# Surface takeover by V₂O₅ crystallites: the overlap error

**The first attempt below is wrong.** It adds crystal footprints without correcting for their overlap. The correct amorphous surface fraction is equation (4).

## Model

V₂O₅ crystallites grow in an amorphous vanadium oxide film during atomic layer deposition on a flat substrate. The premises are:

- The nuclei are points on the substrate, placed independently and uniformly at random, with $N$ per area. All start at cycle zero.
- The amorphous surface is flat and rises by $g_a$ per cycle. After $n$ cycles, with $n$ treated as continuous, its height is $h=g_a n$.
- Exposed crystal surfaces advance along their normals by $g_c>g_a$ per cycle, equally in all directions. Buried material keeps its phase.
- The amorphous surface fraction $f_a$ is a fraction of projected area, seen from above.

Take a point at distance $s$ from a nucleus and at angle $\psi$ from the substrate normal. The crystal needs $s/g_c$ cycles to reach it, and the amorphous front needs $s\cos\psi/g_a$. The crystal arrives first if $\cos\psi>g_a/g_c$. An isolated crystallite is therefore the part of a hemisphere of radius $g_c n$ that lies inside a cone of half-angle $\theta=\arccos(g_a/g_c)$.

## The wrong attempt

**Step 1.** The hemisphere cuts the plane of the amorphous surface in a disc, the footprint, whose radius $r$ obeys

$$r^2=(g_c n)^2-h^2=h^2\left[(g_c/g_a)^2-1\right]. \tag{1}$$

**Step 2.** The summed footprint area per substrate area is

$$x=\pi N r^2=\left(\frac{h}{h_0}\right)^2,\qquad h_0=\frac{1}{\sqrt{\pi N\left[(g_c/g_a)^2-1\right]}}. \tag{2}$$

**Step 3 (wrong).** The crystals cover a fraction $x$ of the surface, which leaves

$$f_{\text{wrong}}=1-x=1-\left(\frac{h}{h_0}\right)^2. \tag{3}$$

The wrong answer is that the last amorphous patch disappears at $h=h_0$.

## The symptom

For $h>h_0$, equation (3) gives a **negative area fraction**, which falls without bound as the film grows.

Cutting it off at zero leaves a second symptom. The slope $df_{\text{wrong}}/dx=-1$ says that every added piece of footprint removes an equal piece of amorphous surface, however little is left. Randomly placed crystals, however, also expand towards places that their neighbours already occupy.

## The faulty line

Steps 1 and 2 hold; the fault is in Step 3. The crystalline area is the area of the *union* of the footprints, whereas $x$ measures their *sum*. Two footprints overlap when their nuclei are less than $2r$ apart. A spot inside $m$ footprints enters $x$ a total of $m$ times, but should count once.

## The mended derivation

A point at height $h$ is crystalline if its nearest nucleus lies within a lateral distance $r$. Collisions between grains do not change this criterion. With equal growth rates, each grain is confined to the region closer to its own nucleus than to any other. That region is convex, so no neighbour blocks the straight path from the nucleus to the point.

The point is thus amorphous if a disc of radius $r$ beneath it contains no nucleus. Scatter $M=NA$ nuclei over an area $A$ that contains this disc. Each misses the disc with probability $1-\pi r^2/A=1-x/M$. The independent probabilities multiply, and for a large substrate at fixed $N$,

$$f_a=\lim_{M\to\infty}\left(1-\frac{x}{M}\right)^M=e^{-x}.$$

Inserting equations (1) and (2) gives

$$\boxed{f_a=\exp\left\{-\pi N h^2\left[(g_c/g_a)^2-1\right]\right\}} \tag{4}$$

Both symptoms are gone. The fraction stays between 0 and 1, and $df_a/dx=-f_a$: added footprint area removes amorphous surface in proportion to what remains.

In the same limit, the binomial probability that a point lies inside $m$ footprints becomes $P_m=x^m e^{-x}/m!$, with mean $x$. The error of equation (3) is the multiply counted area:

$$f_a-f_{\text{wrong}}=\sum_{m=2}^{\infty}(m-1)P_m=e^{-x}-1+x=\frac{x^2}{2}-\frac{x^3}{6}+\dots \tag{5}$$

Every term of the sum over $m$ is positive, so the wrong attempt underestimates the amorphous fraction at every $h>0$. The two formulas agree to first order in $x$, which hides the slip in thin films.

## Size of the error

For a model vanadium oxide film, assume $g_a$ = 0.05 nm per cycle, $g_c$ = 0.075 nm per cycle and $N$ = 2 × 10¹⁰ cm⁻². The results belong to this model and are not measured properties of V₂O₅. The cone half-angle is 48.2°, and $h_0$ = 35.7 nm is reached after about 714 cycles.

| Cycles | $h$ (nm) | $x$ | $f_{\text{wrong}}$ | $f_a$ | Error, equation (5) |
|---|---|---|---|---|---|
| 200 | 10 | 0.079 | 0.921 | 0.924 | 0.003 |
| 400 | 20 | 0.314 | 0.686 | 0.730 | 0.045 |
| 700 | 35 | 0.962 | 0.038 | 0.382 | 0.344 |
| 1000 | 50 | 1.963 | -0.963 | 0.140 | 1.104 |

At $h_0$, where the wrong attempt declares the takeover complete, a fraction $1/e$, or 36.8%, of the surface is still amorphous.

The amorphous height $h$ runs along the horizontal axis of the plot, which compares equations (3) and (4) for $g_a$ = 0.05 nm per cycle, $g_c$ = 0.075 nm per cycle and $N$ = 2 × 10¹⁰ cm⁻². The curves nearly coincide in thin films and separate as the footprints overlap. At $h_0$ = 35.7 nm, $f_{\text{wrong}}$ crosses zero and turns negative, while $f_a$ stays positive and approaches zero only gradually.

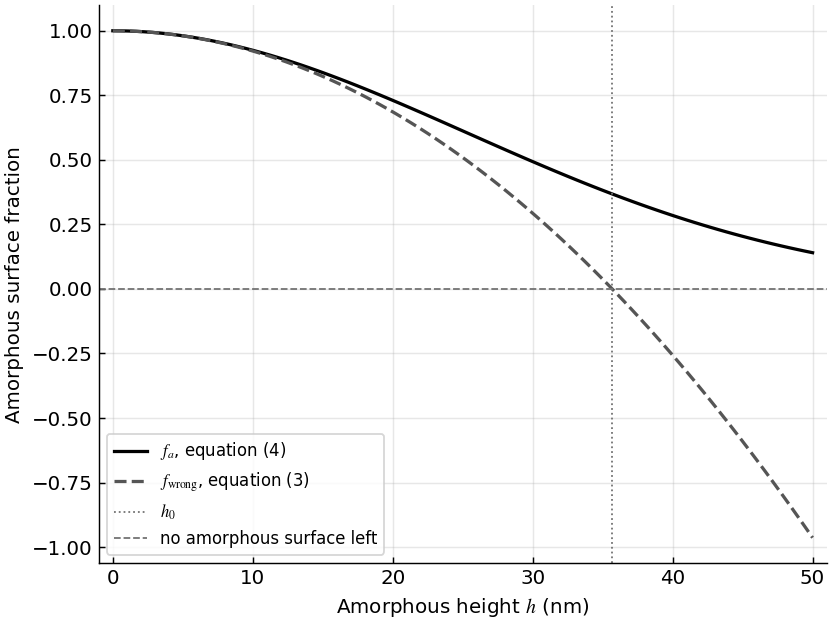

Solving equations (3) and (4) for the amorphous height $h$ that leaves a target fraction $f$ gives

$$h_{\text{wrong}}=h_0\sqrt{1-f},\qquad h_{\text{correct}}=h_0\sqrt{-\ln f}.$$

For $f$ = 0.01, the wrong formula calls for an amorphous height of 35.5 nm (about 710 cycles), while the model requires 76.6 nm (about 1531 cycles). The required number of cycles is larger by a factor of 2.16. Since $h_0$ cancels, this factor is independent of $N$ and of both growth rates. A run stopped at $h_{\text{wrong}}$ leaves 37.2% of the surface amorphous instead of the intended 1%.